Dear Ines,

Electrons drifting through n-type silicon hand momentum to the phonons, and the phonons can hand it back. The Bloch assumption ignores the return: it keeps the phonons in equilibrium while the friction on the electrons is computed. Below is a criterion for this assumption, applied to electron densities of 10¹⁵ and 10¹⁹ cm$^{-3}$ at 77 K. I begin with the shared premises, then give an attempt that fails, because its error can hide behind a correct conservation law.

## Premises and conventions

The electrons have density $n$, a parabolic band with scalar mass $m$, and drift velocity $u_e$. Their momentum density is $nm\,u_e$, with wave vectors measured from the valley minimum. The phonons share one drift velocity $u_{ph}$, and their quasi-momentum density is $\rho_{ph}u_{ph}$, which defines the inertia $\rho_{ph}$. Both drifts are small, the temperature is uniform, and electron-phonon collisions are normal and stay within a valley: $\mathbf k'=\mathbf k+\mathbf q$.

Three times enter:

- $\tau_{ep}$ relaxes the electron momentum into phonons held at rest.
- $\tau_{pe}$ relaxes the phonon momentum into electrons held at rest.
- $\tau_{other}$ relaxes the phonon momentum by every route except the electrons.

Let both distributions be drifted equilibrium ones, with arguments $a=(E_k-\hbar\mathbf k\cdot\mathbf u_e-\zeta)/k_BT$ for the electrons and $b=(\hbar\omega-\hbar\mathbf q\cdot\mathbf u_{ph})/k_BT$ for the phonons, where $\zeta$ is the chemical potential. If the two drifts are equal, energy and momentum conservation give $a'=a+b$. Absorption and emission then balance:

$$f(a)\,[1-f(a+b)]\,N(b)=f(a+b)\,[1-f(a)]\,[N(b)+1].$$

The mutual force therefore vanishes at equal drifts. To first order, in an isotropic model, it is proportional to $u_e-u_{ph}$. The force density on the electrons is $-nm(u_e-u_{ph})/\tau_{ep}$, and that on the phonons is $+\rho_{ph}(u_e-u_{ph})/\tau_{pe}$. Their sum is zero, so

$$\frac{nm}{\tau_{ep}}=\frac{\rho_{ph}}{\tau_{pe}}.$$

In the steady state the phonons lose as much momentum as they gain:

$$\frac{\rho_{ph}(u_e-u_{ph})}{\tau_{pe}}=\frac{\rho_{ph}u_{ph}}{\tau_{other}}.$$

This gives

$$u_{ph}=\alpha u_e,\qquad \alpha=\frac{x}{1+x},\qquad x=\frac{\tau_{other}}{\tau_{pe}}=\frac{nm\,\tau_{other}}{\rho_{ph}\tau_{ep}}.$$

The friction is $(1-\alpha)\,nm\,u_e/\tau_{ep}$. The Bloch assumption sets $\alpha=0$ and so multiplies the friction by $1/(1-\alpha)=1+x$. Thus $x$ is the fractional overestimate of the friction.

For the numbers I use a model of silicon with these assumed parameters:

- a mass $m$ of 0.3 free-electron masses;
- a crystal mass density $\rho_c$ of 2300 kg/m³;
- $\tau_{ep}$ of 3 ps at the lower density and 1 ps at the higher;
- $\tau_{other}$ of 0.5 ns at both.

The phonons follow the Debye model, $\omega=sq$ with three branches. With an atomic mass of 28.085 amu, $\rho_c$ fixes the atom density $N_a$ and the cutoff $q_D=(6\pi^2N_a)^{1/3}$. The compiled Debye temperature of 645 K (Råsander 2015), taken as the cutoff for all $3N_a$ modes, then gives $s=k_B\theta/(\hbar q_D)$, or 5910 m/s.

## An attempt that is wrong

**This section contains an error and its answer is wrong.**

Phonons are motions of the lattice, so the inertia that drifts with them is the mass of the lattice:

$$\rho_{ph}=\rho_c .\qquad\text{(wrong)}$$

Momentum reciprocity then gives $\tau_{pe}=\rho_c\tau_{ep}/(nm)$. This is 25.2 s at the lower density and 8.42 × 10⁻⁴ s at the higher. The corresponding values of $x$ are 1.98 × 10⁻¹¹ and 5.94 × 10⁻⁷. The attempt concludes that even at the higher density the Bloch assumption changes the friction by a fraction of 5.94 × 10⁻⁷, whatever set of phonons takes up the momentum.

## The symptom

A phonon of energy $\hbar\omega$ has quasi-momentum of magnitude $\hbar q=\hbar\omega/s$. If the thermal energy density of the phonons is $U$, their total quasi-momentum density cannot exceed $U/s$, a value reached when all of them travel in one direction. In the Debye model

$$U=\frac{3k_BT}{2\pi^2}\left(\frac{k_BT}{\hbar s}\right)^3\int_0^{\theta/T}\frac{y^3\,dy}{e^y-1}.$$

A small drift leaves $U$ unchanged to first order, because the linear change of the occupation is odd in $\mathbf q$.

At 77 K the bound $U/s$ is 856 kg/(m² s). Now let the phonons drift at 1 m/s. The wrong inertia assigns them 2300 kg/(m² s), more than they could carry if every one of them moved the same way. The attempt has given the phonon gas momentum that it does not possess.

## The faulty line

The conservation law and the steady-state balance are sound. The fault is the line $\rho_{ph}=\rho_c$.

The velocity $u_{ph}$ describes how phonon occupations lean in $\mathbf q$ space, and it is no velocity of the atoms. In a periodic crystal, a wave with $\mathbf q\neq0$ inside the Brillouin zone gives the atoms velocities proportional to $e^{i\mathbf q\cdot\mathbf R}$, whose sum over the lattice sites $\mathbf R$ is zero. There is no net atomic motion for $\rho_c$ to multiply. The quantity exchanged with the electrons is $\hbar\mathbf q$, and the inertia has to be computed from it.

## The mended derivation

Expand the drifted phonon distribution to first order in $\mathbf u_{ph}$:

$$N(\hbar\omega-\hbar\mathbf q\cdot\mathbf u_{ph})\simeq N_0-\hbar\mathbf q\cdot\mathbf u_{ph}\,\frac{\partial N_0}{\partial(\hbar\omega)}.$$

The equilibrium part carries no net quasi-momentum. In the linear part, the average over directions contributes a factor $1/3$. With sums taken per unit volume,

$$\mathbf P=\frac{\mathbf u_{ph}}{3}\sum(\hbar q)^2\left(-\frac{\partial N_0}{\partial(\hbar\omega)}\right)
=\frac{\mathbf u_{ph}}{3s^2}\sum(\hbar\omega)^2\left(-\frac{\partial N_0}{\partial(\hbar\omega)}\right).$$

Since $N_0$ depends on $\hbar\omega/T$,

$$(\hbar\omega)^2\left(-\frac{\partial N_0}{\partial(\hbar\omega)}\right)=T\,\hbar\omega\,\frac{\partial N_0}{\partial T}.$$

The sum is therefore $T$ times the heat capacity $C$ per unit volume, and

$$\rho_{ph}=\frac{CT}{3s^2}.$$

For modes with $q$ up to $q_m$ the Debye model gives

$$C=\frac{3k_B}{2\pi^2}\left(\frac{k_BT}{\hbar s}\right)^3\int_0^{\hbar sq_m/k_BT}\frac{y^4e^y\,dy}{(e^y-1)^2}.$$

With $q_m=q_D$, so that all phonons share the drift, $C$ is 2.51 × 10⁵ J/(m³ K) and $\rho_{ph}$ is 0.184 kg/m³. At the test drift of 1 m/s the quasi-momentum density is 0.184 kg/(m² s), which respects the bound.

The criterion for using equilibrium phonons in the electron friction is

$$x=\frac{nm\,\tau_{other}}{\rho_{ph}\tau_{ep}}=\frac{3s^2\,nm\,\tau_{other}}{CT\,\tau_{ep}}\ll1 .$$

If you tolerate a fractional error $\varepsilon$ in the friction, you need $x<\varepsilon$.

## The size of the error

| Quantity | 10¹⁵ cm$^{-3}$ | 10¹⁹ cm$^{-3}$ |
|---|---|---|
| $\tau_{pe}$ in s, wrong | 25.2 | 8.42 × 10⁻⁴ |
| $\tau_{pe}$ in s, mended | 0.00202 | 6.75 × 10⁻⁸ |
| $x$, wrong | 1.98 × 10⁻¹¹ | 5.94 × 10⁻⁷ |
| $x$, mended | 2.47 × 10⁻⁷ | 0.00741 |
| $\alpha$, mended | 2.47 × 10⁻⁷ | 0.00735 |

The slip makes $x$ too small by the factor $\rho_c/\rho_{ph}$, which is 1.25 × 10⁴. The factor is the same in both columns because neither inertia depends on $n$. When all phonons share the drift, the mended $x$ stays below one per cent at both densities, so in this model the Bloch assumption survives that tolerance.

## Which phonons share the drift

The verdict at the higher density depends on the premise of a common drift. Suppose instead that the electrons' momentum enters modes with $q$ below an assumed 1 nm$^{-1}$, which share a drift while all other modes stay at rest. Then $\tau_{other}$ also counts momentum lost to those other modes, and I keep its assumed value. The derivation is unchanged, except that $C$ is now the heat capacity of the participating modes, with $q_m$ set to the new limit.

The inertia falls to 5.06 × 10⁻⁴ kg/m³. At the lower density $x$ becomes 9.01 × 10⁻⁵, still far below one per cent. At the higher density it becomes 2.70, with $\alpha$ equal to 0.730. The phonons then follow the electrons at more than half their drift velocity, and the Bloch assumption multiplies the friction by 3.70. The wrong inertia would still report $x$ as 5.94 × 10⁻⁷, since $\rho_c$ contains no information about which modes take part. Here the slip reverses the verdict.

Whereas the wrong $x$ is the same for every limit $q_m$, the mended $x$ falls steeply as more modes share the drift, and it passes below one per cent only in the upper part of the range. The plot shows both for 10¹⁹ cm$^{-3}$ at 77 K, with $m$ held at 0.3 free-electron masses, $\tau_{ep}$ at 1 ps and $\tau_{other}$ at 0.5 ns.

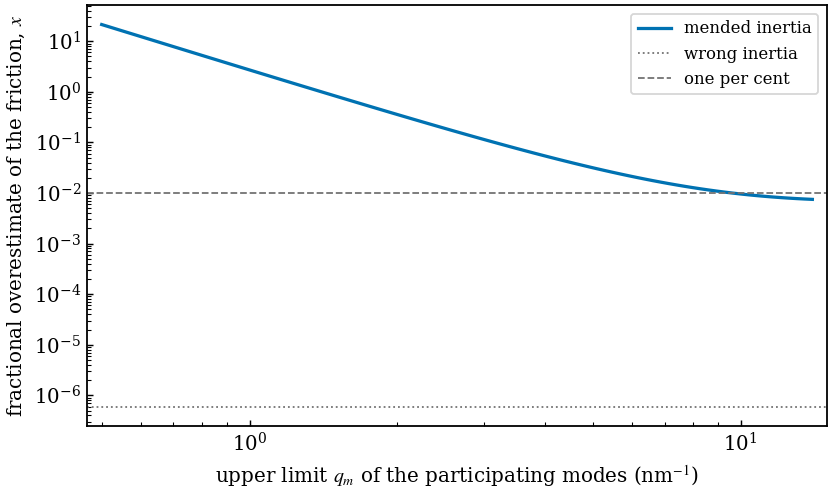

## Small friction error, finite drag heat

A small $x$ justifies equilibrium phonons in the friction. It does not justify them in the Peltier coefficient. Each phonon carries energy $\hbar\omega$ at velocity $s\,\mathbf q/q$, so the phonon heat flux is $s^2\mathbf P$, or $s^2\rho_{ph}\alpha u_e$ along the drift. Divide by the electric current density $-en\,u_e$, where $e>0$:

$$\Pi_{drag}=-\frac{s^2\rho_{ph}\alpha}{ne}=-\frac{ms^2}{e}\,\frac{\tau_{other}}{\tau_{ep}}\,\frac{1}{1+x}.$$

As $x\to0$ at fixed times, this tends to a nonzero value: the phonon drift per electron drift shrinks with $n$, but so does the charge that is carried. With all phonons sharing the drift, the model gives −9.92 mV at the lower density. By the Kelvin relation $\Pi=TS$, without a magnetic field, the drag thermopower is −0.129 mV/K. So for your lightly doped sample, the model lets you drop the phonon drift from the friction while you keep it in the thermopower.